# Which electrons get away?

When extreme-ultraviolet light knocks an electron out of a molecule in a plastic film, a positive ion stays behind. The electron slows down some distance away, then wanders, jostled by heat and pulled back by the ion. Will it return or escape? Here is a model of one such pair, alone in a uniform plastic at 300 K, with no traps and no applied voltage.

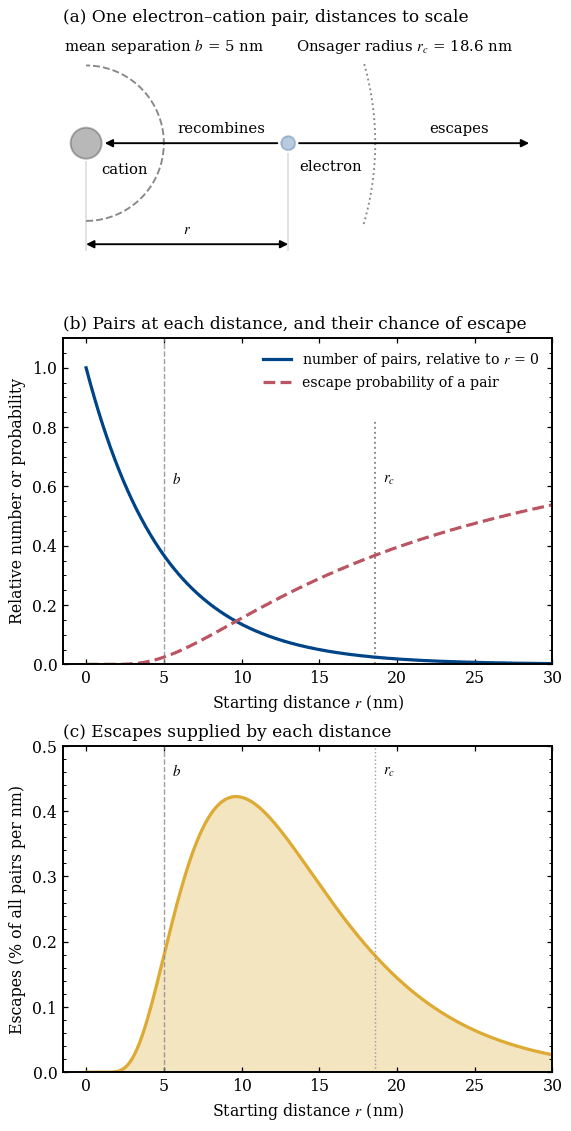

**Panel (a) sets two distances.** The dashed arc marks the average starting distance, $b$. The dotted arc marks $r_c$, where the energy of attraction equals the thermal energy $k_BT$. It is no wall: an electron starting inside it can still go either way.

**Panel (b) adds numbers and odds.** The model assumes that pairs thin out with starting distance $r$ as $e^{-r/b}$ (blue). Random wandering against the pull gives each a chance of escape $e^{-r_c/r}$ (dashed). Now compare the two vertical lines. The height of the blue curve at $b$ is the height of the dashed curve at $r_c$, and the other two heights match as well. The curves have traded places.

**Panel (c) multiplies them.** Escapes need both a pair and some luck, so the trade leaves the product unchanged: the yellow curve meets both vertical lines at the same height. About fifteen times as many pairs start near $b$ as near $r_c$, yet each nanometre supplies equally many escapes.

Where is the supply greatest? Find the crossing in (b) and go straight down to (c). Multiplying the curves adds their exponents, $r/b$ and $r_c/r$. The product of these two numbers is always $r_c/b$, so their sum is smallest when they are equal, exactly where the curves cross.

The whole area under the yellow curve, including the tail beyond the panel, is 5.7% of all pairs. A pair starting at the average distance has only a 2.4% chance. Most escapes belong to the minority that started farther out.